# Vacancy supersaturation at the blocking end of a bamboo line

## Problem

A model of an encapsulated bamboo Al line occupies $x\ge 0$. Its cathode end, $x=0$, passes no vacancies. The premises are:

- The line is semi-infinite, with uniform temperature $T$ and current density $j$.
- Grain boundaries lie across the line, so vacancies move along it through the lattice, with constant diffusivity $D$.
- The electron wind pushes atoms toward the anode with a force $F=Z^*e\rho j$, where $e$ is the elementary charge and $Z^*$, $j$ are magnitudes. Vacancies drift the opposite way, toward $x=0$.
- The vacancy site fraction $c(x,t)$ is dilute, $c\ll1$. Uniformly distributed sinks remove vacancies at the rate $(c-c_0)/T_1$, where $T_1$ is the lifetime and $c_0$ the stress-free equilibrium fraction.
- Stress does not act back on the sinks. Part (d) gives the time range of this premise.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 500 K | given |
| Current density $j$ | 10⁶ A/cm² | given |
| Effective charge number $Z^*$ | 4 | assumed |
| Resistivity $\rho$ | 5 × 10⁻⁸ Ω m | assumed |
| Vacancy diffusivity $D$ | 10 µm²/s | assumed |
| Equilibrium fraction $c_0$ | 3 × 10⁻⁷ | assumed |
| Volume per site $\Omega$ | 0.017 nm³ | assumed |
| Lifetime $T_1$, line A (few sinks) | 100 s | assumed |
| Lifetime $T_1$, line B (many sinks) | 0.1 s | assumed |
| Elastic constant $C_{11}$ of Al | 106.75 GPa | compiled |
| Elastic constant $C_{12}$ of Al | 60.41 GPa | compiled |

The elastic constants are room-temperature values listed by Blaschke, assumed here to hold at $T$. All numerical results belong to this model.

**(a)** Derive the steady profile and the supersaturation $S=[c(0)-c_0]/c_0$ at the blocking end. Evaluate them for line A.

**(b)** Find the limits of weak and strong drift. Compare lines A and B.

**(c)** Find the largest current density that keeps $S\le$ 0.5.

**(d)** For line A, find how fast the stored excess settles and how fast stress grows at the end. Check the last premise over an interval $\Delta t$ = 1000 s.

## Solution

### (a) Steady profile

The Einstein relation gives the drift speed:

$$v=\frac{DF}{k_BT}=\frac{DZ^*e\rho j}{k_BT}. \tag{1}$$

With $F$ = 2000 eV/m and $k_BT$ = 0.0431 eV, this is $v$ = 0.464 µm/s.

Count the flux $J$ as positive along $+x$. The drift velocity is $-v$, so the flux and the vacancy balance are

$$J=-D\frac{\partial c}{\partial x}-vc,\qquad \frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}-\frac{c-c_0}{T_1}. \tag{2}$$

The boundary conditions are $J(0)=0$ and $c\to c_0$ as $x\to\infty$. In the steady state the excess $u=c-c_0$ obeys

$$Du''+vu'-\frac{u}{T_1}=0.$$

The trial form $u\propto e^{-\kappa x}$ gives

$$D\kappa^2-v\kappa-\frac1{T_1}=0. \tag{3}$$

The product of the roots is $-1/(DT_1)$, so one is positive and one negative. The negative root makes $u$ grow with $x$ and is excluded. Write the positive root as $1/\ell$:

$$c(x)=c_0\left(1+Se^{-x/\ell}\right),\qquad \ell=\frac{2D}{w+v},\qquad w=\sqrt{v^2+\frac{4D}{T_1}}. \tag{4}$$

At the blocking end, back-diffusion cancels drift:

$$\frac{Dc_0S}{\ell}=vc_0(1+S)\quad\Rightarrow\quad S=\frac{v}{D/\ell-v}.$$

By (4), $D/\ell-v=(w-v)/2$. Hence

$$\boxed{S=\frac{2v}{\sqrt{v^2+4D/T_1}-v}} \tag{5}$$

For finite $T_1$, $w>v$ and $S$ is finite. As $T_1\to\infty$, $w\to v$ and $S$ diverges: the sinks are what bounds the pile-up in this semi-infinite line.

For line A:

- $v^2$ = 0.215 µm²/s² and $4D/T_1$ = 0.400 µm²/s², so $w$ = 0.785 µm/s.
- $S$ = (0.928 µm/s)/(0.320 µm/s) = **2.90**.
- $\ell$ = (20 µm²/s)/(1.25 µm/s) = **16.0 µm**.
- $c(0)=c_0(1+S)$ = 1.17 × 10⁻⁶, consistent with the dilute premise.

### (b) Weak and strong drift

Define the diffusion length $\lambda$ and the drift number $P$:

$$\lambda=\sqrt{DT_1},\qquad P=v\sqrt{\frac{T_1}{D}}=\frac{F\lambda}{k_BT}.$$

Thus $P$ is the work of the wind force over one diffusion length, in units of $k_BT$. Multiply numerator and denominator of (5) by $w+v$ and use $w^2-v^2=4D/T_1$:

$$S=\frac{vT_1}{\ell}=\frac P2\left(P+\sqrt{P^2+4}\right). \tag{6}$$

**Weak drift, $P\ll1$.** Expansion gives $S=P+P^2/2+\dots$, so

$$S\simeq v\sqrt{\frac{T_1}{D}},\qquad \ell\simeq\lambda.$$

The excess is proportional to $j\sqrt{T_1}$.

**Strong drift, $P\gg1$.** The bracket in (6) tends to $2P$, so

$$S\simeq P^2=\frac{v^2T_1}{D},\qquad \ell\simeq\frac Dv.$$

The excess is proportional to $j^2T_1$.

Since $vT_1=P\lambda$, equation (6) also gives

$$\frac PS=\frac{\ell}{\lambda}=\frac{2}{P+\sqrt{P^2+4}}<1\qquad(P>0).$$

The weak-drift formula therefore underestimates $S$, by the same factor by which drift compresses the profile.

The plot below shows $S$ from (6) against $P$ on logarithmic axes, together with the limits $P$ and $P^2$. The two limits cross at $P=1$, and the full result lies above both. At $T$ = 500 K and $j$ = 10⁶ A/cm², line B ($P$ = 0.0464) is close to the weak-drift limit, whereas line A ($P$ = 1.47) falls in the crossover, where neither limit is accurate.

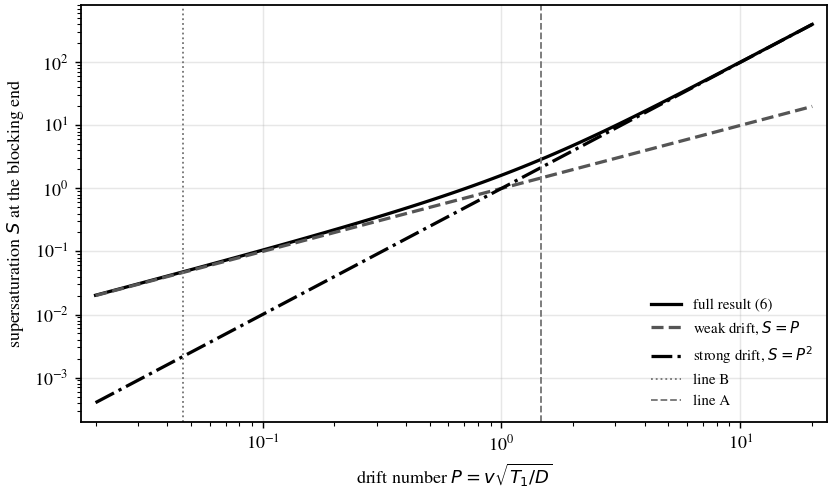

| | Line A | Line B |
|---|---|---|
| $T_1$ (s) | 100 | 0.1 |
| $\lambda$ (µm) | 31.6 | 1 |
| $\ell$ (µm) | 16.0 | 0.977 |
| $P$, the weak-drift estimate of $S$ | 1.47 | 0.0464 |
| $S$ from (5) | 2.90 | 0.0475 |
| Shortfall $1-P/S$ (%) | 49.4 | 2.29 |

Line B is in the weak-drift range. In line A, $P$ exceeds 1 and the weak-drift formula gives about half of the result. The supersaturation of A is 61.0 times that of B, whereas the $\sqrt{T_1}$ law would give a factor of 31.6.

### (c) Current limit

Multiply (3) by $T_1$ and insert $\kappa\lambda=S/P$:

$$\frac{S^2}{P^2}-S-1=0\quad\Rightarrow\quad P=\frac{S}{\sqrt{1+S}}.$$

By (6), $S$ rises monotonically with $P$, and $P\propto j$. The condition $S\le S_m$ is therefore $j\le j_m$, with

$$j_m=\frac{k_BT}{Z^*e\rho\sqrt{DT_1}}\;\frac{S_m}{\sqrt{1+S_m}}. \tag{7}$$

For $S_m$ = 0.5 the second factor is 0.408. For line A the first factor is 6.81 × 10⁵ A/cm², so $j_m$ = **2.78 × 10⁵ A/cm²**. For line B, $j_m$ = **8.80 × 10⁶ A/cm²**. At fixed $S_m$, the limit scales as $T_1^{-1/2}$ for any drift strength.

### (d) Settling and stress growth

**Stored excess.** Let $N(t)=\int_0^\infty(c-c_0)\,dx$, with $c=c_0$ everywhere at $t=0$. Integrate the balance in (2) over the line, using $J(0)=0$ and $J(\infty)=-vc_0$:

$$\frac{dN}{dt}=vc_0-\frac{N}{T_1}\quad\Rightarrow\quad N=vc_0T_1\left(1-e^{-t/T_1}\right).$$

The stored excess settles with the time constant $T_1$ = **100 s**. Its final value must equal the integral of (4), which is $c_0S\ell$. This reproduces $S\ell=vT_1$ in (6); both sides are 46.4 µm for line A. In the steady state the sinks absorb the whole incoming flux $vc_0$.

**Stress rate.** Add three premises:

- A vacancy occupies the same volume $\Omega$ as an atom.
- Each absorbed vacancy removes one lattice site.
- The encapsulation is rigid, and a small removed fraction $\theta$ of sites is made up locally by an elastic strain $\theta/3$ along each cubic axis.

Hooke's law then gives a hydrostatic stress, counted positive in tension:

$$\sigma=B\theta,\qquad B=\frac{C_{11}+2C_{12}}{3}.$$

Here $B$ = 75.9 GPa. Since $\partial\theta/\partial t=(c-c_0)/T_1$, the steady vacancy profile makes the stress at the end grow at the constant rate

$$\dot\sigma=\frac{Bc_0S}{T_1}. \tag{8}$$

For line A, $\dot\sigma$ = (75.9 GPa)(3 × 10⁻⁷)(2.90)/(100 s) = **660 Pa/s**.

**Back-action on the sinks.** Creating a vacancy adds a site, and a tensile stress does the work $\sigma\Omega$ in that step. The formation free energy falls by this amount, so the equilibrium fraction becomes

$$c_{\rm eq}=c_0\,e^{\sigma\Omega/k_BT}.$$

It would equal the end concentration $c_0(1+S)$ at the stress $\sigma^*$, reached at the rate (8) after a time $t^*$:

$$\sigma^*=\frac{k_BT}{\Omega}\ln(1+S),\qquad t^*=\frac{\sigma^*}{\dot\sigma}=T_1\,\frac{k_BT}{B\Omega c_0}\,\frac{\ln(1+S)}{S}.$$

For line A, $k_BT/\Omega$ = 406 MPa, $\sigma^*$ = 552 MPa and $t^*$ = 8.38 × 10⁵ s.

With $\sigma=\dot\sigma t$, we have $c_{\rm eq}/c_0=(1+S)^{t/t^*}$. This is convex in $t$ and lies below its chord on $0\le t\le t^*$. The shift of the equilibrium fraction, relative to the excess that drives the sinks, thus obeys

$$\frac{c_{\rm eq}-c_0}{c_0S}\le\frac{t}{t^*}.$$

Over $\Delta t$ = 1000 s the rate (8) builds up 0.660 MPa. The relative shift is 5.61 × 10⁻⁴, below the bound $\Delta t/t^*$ = 0.00119.

The steady state with fixed $c_0$, and with it equation (5), requires $T_1\ll t\ll t^*$. For line A the two ends of this window differ by the factor $t^*/T_1$ = 8380.